A hole bound to an acceptor pays kinetic energy for being confined and gains Coulomb energy for being close to the charge. The next calculation should find out what sets the size of its orbit when the kinetic cost fails. The parameter $\mu$ controls that cost: heavy holes have kinetic energy proportional to $(1-\mu)k^2$, with $k$ the wavenumber. The curves come from a variational model with coupled heavy and light holes. Each trial state mixes an s-like and a d-like part of common size $a$. The units $a^*$ and $\mathrm{Ry}^*$ are the Bohr radius and Rydberg energy rescaled for the crystal.

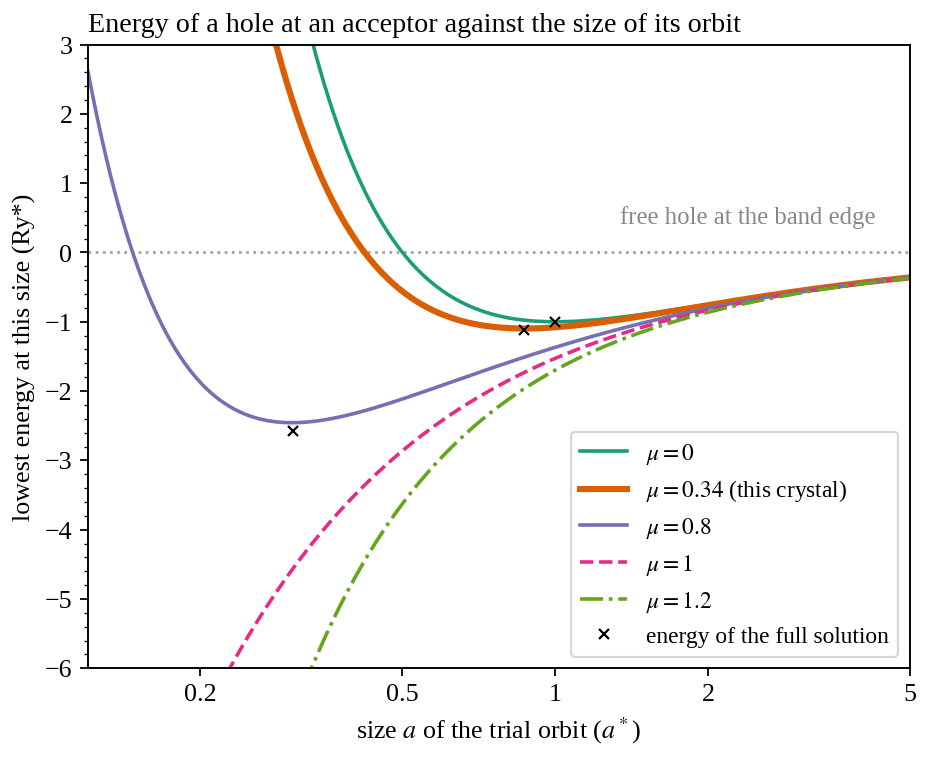

**What needs explaining.** The three solid curves have a wall on the left, which rises as $(1-\mu)/a^2$ and holds the orbit open. The dashed and dash-dotted curves have none. A better trial state can't bring it back: a variational energy is an upper bound, so the true energy can only lie lower, as the cross under the blue curve does. The Hamiltonian itself has to change.

**Two different collapses.** Find where the dashed magenta curve passes $-3$ and where it leaves the panel at $-6$. The size has roughly halved while the depth doubled: this is a $1/a$ fall, the Coulomb attraction acting with no kinetic cost against it. The green curve needs less shrinking for the same doubling. At small $a$ its kinetic term is itself negative, $-0.2/a^2$, and eventually outruns the attraction. This suggests two repairs, to be tested separately.

**Run 1: blunt the charge.** Replace the potential $-2/r$ by $-2(1-e^{-r/b})/r$, with $b=0.1\,a^*$. Its deepest value is $-2/b=-20\ \mathrm{Ry}^*$. Repeat all five curves down to $a=0.005\,a^*$.

- For $\mu=1$, the energy should level off towards $-20\ \mathrm{Ry}^*$ without turning up. The energy is then bounded, but the orbit still has no preferred finite size.
- For $\mu=1.2$, the fall should continue, since blunting the charge leaves the negative kinetic term untouched.

**Run 2: bend the band.** Restore the point charge and add $\beta k^4$ to the kinetic energy, with a small $\beta>0$. This costs energy as $1/a^4$, which beats both $1/a$ and $1/a^2$. Both broken curves should now acquire a minimum. For $\mu=1.2$, recompute the free-hole threshold too: the band's lowest hole energy now lies away from $k=0$, so the dotted line no longer marks the onset of binding.

**Control.** In both runs, follow the orange minimum. It lies at a size much larger than $b$, so blunting should shift it only slightly; choose $\beta$ small enough that the same holds in Run 2.

If the predictions hold, a finite potential is enough to bound the energy at $\mu=1$, but a finite orbit there needs a kinetic cost for squeezing. That cost is what the orange curve already has.

The run behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
